# Bias-split conductance plateaus of a hard breakdown spot

I treat the breakdown path as a one-dimensional constriction between two contacts, S (source) and C (collector). These names refer to the two ends of the path, not to the terminals of the transistor.

My conventions are these.

- $e>0$ is the elementary charge, and $E$ is an electron energy measured from the equilibrium Fermi level.
- $V$ is the difference of the two contacts' electrochemical potentials divided by $e$. Any series resistance outside the contacts is therefore excluded from $V$.
- For $V\ge 0$ the source level rises to $\mu_S=b\,eV$ and the collector level falls to $\mu_C=-(1-b)\,eV$, with $0\le b\le 1$.
- The edge of the conducting subband stays at $E=-D$ on this scale. I call the spot hard when $D>0$, so that the edge lies below the equilibrium Fermi level.
- $I$ is positive when electrons flow from S to C at $V>0$, $G=dI/dV$ is the differential conductance, and $G_0=2e^2/h$.

One spin-degenerate subband carries the current throughout. Electrons cross it elastically and without interactions beyond the fixed potential profile, and each contact absorbs every electron that reaches it.

## Problem 1: current through one subband

**Problem.** Each contact fills its outgoing states according to its own Fermi function. Find the current when an electron of energy $E$ crosses with probability $\tau(E)$.

**Solution.** I start with the electrons that leave S. In a stretch of length $L$, the interval $dk$ holds $2L\,dk/(2\pi)$ states, where the factor 2 counts spin. An occupied state contributes a current $ev/L$, with the group velocity

$$v=\frac{1}{\hbar}\frac{dE}{dk}.$$

The length cancels. The current offered by the states in $dk$ is

$$e\,v\,\frac{2\,dk}{2\pi}=\frac{2e}{2\pi\hbar}\,dE=\frac{2e}{h}\,dE .$$

The velocity has cancelled against the density of states, so equal energy intervals offer equal currents whatever the dispersion $E(k)$ of the outgoing branch.

Of this current a fraction $\tau(E)$ gets through. For elastic scattering between one channel on the left and one on the right, the scattering matrix is a unitary $2\times2$ matrix, and its two transmission probabilities are equal. The electrons from C therefore cross with the same $\tau(E)$. With

$$f(x)=\frac{1}{1+e^{x/k_BT}}$$

the net current is

$$I=\frac{2e}{h}\int \tau(E)\,\bigl[f(E-\mu_S)-f(E-\mu_C)\bigr]\,dE .$$

I set $\tau(E)=0$ at energies where either contact lacks a propagating state.

## Problem 2: how each contact level enters the conductance

**Problem.** Take $T=0$ and a transmission $\tau(E)$ that does not change with $V$ on the chosen energy scale. Find $G(V)$ for a continuous $\tau$.

**Solution.** At $T=0$ the Fermi functions are steps. Their difference is 1 between $\mu_C$ and $\mu_S$ and 0 elsewhere, so

$$I=\frac{2e}{h}\int_{-(1-b)eV}^{\,b\,eV}\tau(E)\,dE .$$

The bias appears in the limits alone. The upper limit moves at the rate $be$ and the lower one at the rate $-(1-b)e$. Leibniz's rule gives

$$G(V)=G_0\Bigl[b\,\tau(b\,eV)+(1-b)\,\tau\bigl(-(1-b)eV\bigr)\Bigr].$$

A small increase $dV$ adds two slices to the energy window. The slice at the top has width $b\,e\,dV$ and is weighted with the transmission at the source level. The slice at the bottom has width $(1-b)\,e\,dV$ and is weighted with the transmission at the collector level.

At $V=0$ the two weights add up to one, and $G(0)=G_0\,\tau(0)$. The split $b$ has dropped out, so a zero-bias conductance carries no information on it.

## Problem 3: the two plateaus

**Problem.** Let the subband edge be sharp: $\tau(E)=1$ for $E>-D$ and $\tau(E)=0$ for $E<-D$. Find $I(V)$ and $G(V)$ at $T=0$ for $V>0$.

**Solution.** The source level $b\,eV$ is never below zero, so it lies above the edge at every bias considered. The collector level starts above the edge and moves down towards it. There are two cases.

*Collector level above the edge,* $(1-b)eV<D$. The whole window transmits. Its width is $b\,eV+(1-b)eV=eV$, hence

$$I=G_0V,\qquad G=G_0 .$$

*Collector level below the edge,* $(1-b)eV>D$. The transmitting part of the window runs from $-D$ to $b\,eV$, hence

$$I=\frac{2e}{h}\,\bigl(D+b\,eV\bigr),\qquad G=b\,G_0 .$$

For $b<1$ the cases meet at

$$V_c=\frac{D}{(1-b)\,e}.$$

The first expression gives $I(V_c)=(2e/h)\,D/(1-b)$. In the second, the bracket is $D+bD/(1-b)=D/(1-b)$, which is the same current. The current is thus continuous, while its slope drops from $G_0$ to $b\,G_0$. At $V_c$ itself the left and right slopes differ, and $G$ is undefined there.

The end values of $b$ follow from the same lines. For $b=1$ the collector level does not move, the first case holds at every bias and there is one plateau. For $b=0$ the source level does not move, and above $V_c=D/e$ the current stays at $2eD/h$.

The plateau at $b\,G_0$ belongs to the differential conductance. The ratio of current to voltage above $V_c$ is

$$\frac{I}{V}=G_0\left(b+\frac{D}{eV}\right),$$

which exceeds $b\,G_0$ at every finite bias and approaches it as $V\to\infty$. To read off $b$ I therefore need the slope of the current, not the quotient $I/V$.

## Problem 4: reversed polarity

**Problem.** Keep $b$ and $D$ and apply $V=-U$ with $U>0$. Find the plateaus for $0<b<1$, and recover $b$ and $D$ from the two threshold voltages.

**Solution.** The definitions of the levels now give $\mu_S=-b\,eU$ and $\mu_C=(1-b)eU$. The source level is the one that descends towards the edge. Compared with Problem 3, $b$ and $1-b$ have changed places:

$$G=G_0\quad\text{for } b\,eU<D,\qquad G=(1-b)\,G_0\quad\text{for } b\,eU>D .$$

Both $I$ and $V$ change sign on reversal, so $G$ remains positive for both polarities.

The outer plateaus of the two polarities add up to

$$b\,G_0+(1-b)\,G_0=G_0 .$$

Let $V_+$ be the threshold for positive bias and $V_-$ the magnitude of the threshold for negative bias. Then

$$(1-b)\,eV_+=D,\qquad b\,eV_-=D .$$

Equating the left sides gives $(1-b)V_+=bV_-$, and so

$$b=\frac{V_+}{V_++V_-},\qquad D=\frac{e\,V_+V_-}{V_++V_-}.$$

The thresholds thus fix $b$ without using the height of any plateau. The slope above $V_+$ must then equal this same $b$ times $G_0$. That is a test of the model with no free parameter left: if the two values of $b$ disagree, at least one of the premises fails for the path in question.

## Problem 5: thermal rounding

**Problem.** Keep the sharp edge and let both contacts have the temperature $T>0$. Find $I(V)$ and $G(V)$ for $V\ge 0$. At which temperatures does the zero-bias conductance stay within a fraction $\delta<1/2$ of $G_0$?

**Solution.** I integrate each Fermi function from the edge upwards:

$$\int_{-D}^{\infty}f(E-\mu)\,dE=k_BT\,\ln\!\left(1+e^{(D+\mu)/k_BT}\right).$$

The difference of the two contacts is

$$I=\frac{2e}{h}\,k_BT\,\ln\frac{1+e^{(D+b\,eV)/k_BT}}{1+e^{(D-(1-b)eV)/k_BT}} .$$

With the abbreviation

$$F(x)=\frac{1}{1+e^{-x/k_BT}}$$

the derivative with respect to $V$ is

$$G(V)=G_0\Bigl[b\,F(D+b\,eV)+(1-b)\,F\bigl(D-(1-b)eV\bigr)\Bigr].$$

As $T\to0$, $F$ becomes a unit step. The first term tends to $b$, the second to $1-b$ below $V_c$ and to zero above it, and the plateaus of Problem 3 return. At $V=V_c$ the second argument vanishes and $F(0)=1/2$, so $G(V_c)\to G_0(1+b)/2$, halfway between the plateaus.

At zero bias $G(0)=G_0F(D)$. The requirement $F(D)\ge1-\delta$ means $e^{-D/k_BT}\le\delta/(1-\delta)$, or

$$T\le T_\delta=\frac{D}{k_B\ln[(1-\delta)/\delta]} .$$

The step has a width as well. The function $F(D-(1-b)eV)$ falls from $1-\delta$ to $\delta$ while its argument changes by $2k_BT\ln[(1-\delta)/\delta]$. The corresponding voltage interval is

$$\Delta V=\frac{2k_BT}{(1-b)\,e}\ln\frac{1-\delta}{\delta},$$

and it is centred on $V_c$.

The slope of $G$ at zero bias follows from $F'=F(1-F)/k_BT$:

$$\left.\frac{dG}{dV}\right|_{0}=G_0\,\frac{e}{k_BT}\,(2b-1)\,F(D)\,[1-F(D)],$$

because $b^2-(1-b)^2=2b-1$. For $b>1/2$ the conductance therefore rises at first, although its limit at large bias is $b\,G_0$.

## Problem 6: a smooth edge

**Problem.** Replace the sharp edge by an inverted parabolic barrier whose top lies at $-D$ and whose curvature corresponds to the angular frequency $\omega$. Find $G(V)$ at $T=0$ and compare it with Problem 5.

**Solution.** For the potential $-D-\tfrac12 m\omega^2x^2$, with $m$ the effective mass, the Kemble formula gives

$$\tau(E)=\frac{1}{1+e^{-(E+D)/w}},\qquad w=\frac{\hbar\omega}{2\pi}.$$

I insert this into the result of Problem 2:

$$G(V)=G_0\left[\frac{b}{1+e^{-(D+b\,eV)/w}}+\frac{1-b}{1+e^{-(D-(1-b)eV)/w}}\right].$$

This is the thermal result with $k_BT$ replaced by $w$. One curve $G(V)$ cannot tell a smooth edge at $T=0$ from a sharp edge at $k_BT=w$. The limit $w\to0$ restores the sharp edge and its two plateaus.

The tolerance condition carries over too. At $T=0$ the zero-bias conductance stays within the fraction $\delta$ of $G_0$ if

$$w\le\frac{D}{\ln[(1-\delta)/\delta]} .$$

## Problem 7: a near-threshold SiON path

**Problem.** A model breakdown path in a SiON gate dielectric has its subband edge 20 meV below the equilibrium Fermi level. I assume the split $b=$ 0.6, the same for both polarities. Find the plateaus and thresholds, and compare the conductance at 4 K with that at 300 K. Use the tolerance $\delta=$ 1%.

**Solution.** I first take the sharp edge at $T=0$. The inner plateau is $G_0=$ 77.5 µS.

For positive bias the collector level reaches the edge at $V_c=$ 50 mV, where the current is 3.87 µA. Above this bias the plateau is $b\,G_0=$ 46.5 µS.

For negative bias the threshold magnitude is 33.3 mV and the outer plateau is $(1-b)G_0=$ 31.0 µS. Inserting the two thresholds into Problem 4 returns $b=$ 0.600.

At $V=$ 100 mV the current is 6.20 µA. The quotient $I/V$ is then 0.800 $G_0$, whereas the slope is 0.6 $G_0$. Taking the quotient for the plateau would overstate $b$.

Next I evaluate the thermal formula of Problem 5. The table gives $G/G_0$ for the sharp edge.

| $V$ (mV) | $T=0$ | 4 K | 300 K |
|---|---|---|---|
| 0 | 1 | 1 | 0.684 |
| 25 | 1 | 1 | 0.715 |
| 50 | slope changes | 0.800 | 0.724 |
| 75 | 0.6 | 0.600 | 0.717 |
| 100 | 0.6 | 0.600 | 0.700 |

At 4 K both plateaus are present, and the step between them has the width $\Delta V=$ 7.92 mV. The tolerance allows temperatures up to $T_\delta=$ 50.5 K.

At 300 K the thermal energy is 25.9 meV, which is larger than $D$. The zero-bias conductance has dropped to 0.684 $G_0$, and the five entries of the last column differ by at most 0.0399 $G_0$. This is less than one fifth of the step $(1-b)G_0$ between the sharp plateaus. The entries first rise with bias, as the slope formula requires for $b>1/2$. The value near zero bias at this temperature is therefore neither of the two plateaus, and reading it as $b\,G_0$ would give a wrong split.

How do the two plateaus disappear as the path warms? The plot shows $G/G_0$ for the sharp edge at positive bias, with $D=$ 20 meV and $b=$ 0.6 held fixed, at 4 K, at $T_\delta=$ 50.5 K and at 300 K. The steep step at $V_c$ becomes a broad descent at $T_\delta$, and at 300 K only a shallow maximum remains, beyond which the conductance falls slowly towards $b\,G_0$.

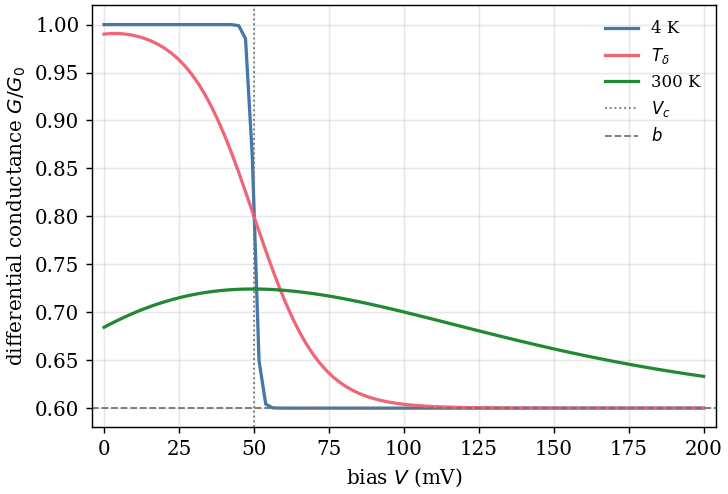

The edge itself must also be sharp enough. At $T=0$ the same tolerance requires $w\le$ 4.35 meV, which means a barrier curvature $\hbar\omega\le$ 27.3 meV.

For this model path the result at $T=0$ and positive bias is

$$G=\begin{cases}2e^2/h, & (1-b)\,eV<D,\\[2pt] b\,(2e^2/h), & (1-b)\,eV>D.\end{cases}$$

It rests on a single subband, a sharp edge held at $-D$ and a bias-independent split $b$. The threshold depends on both $D$ and $b$, and the ratio of the two plateaus gives $b$ alone.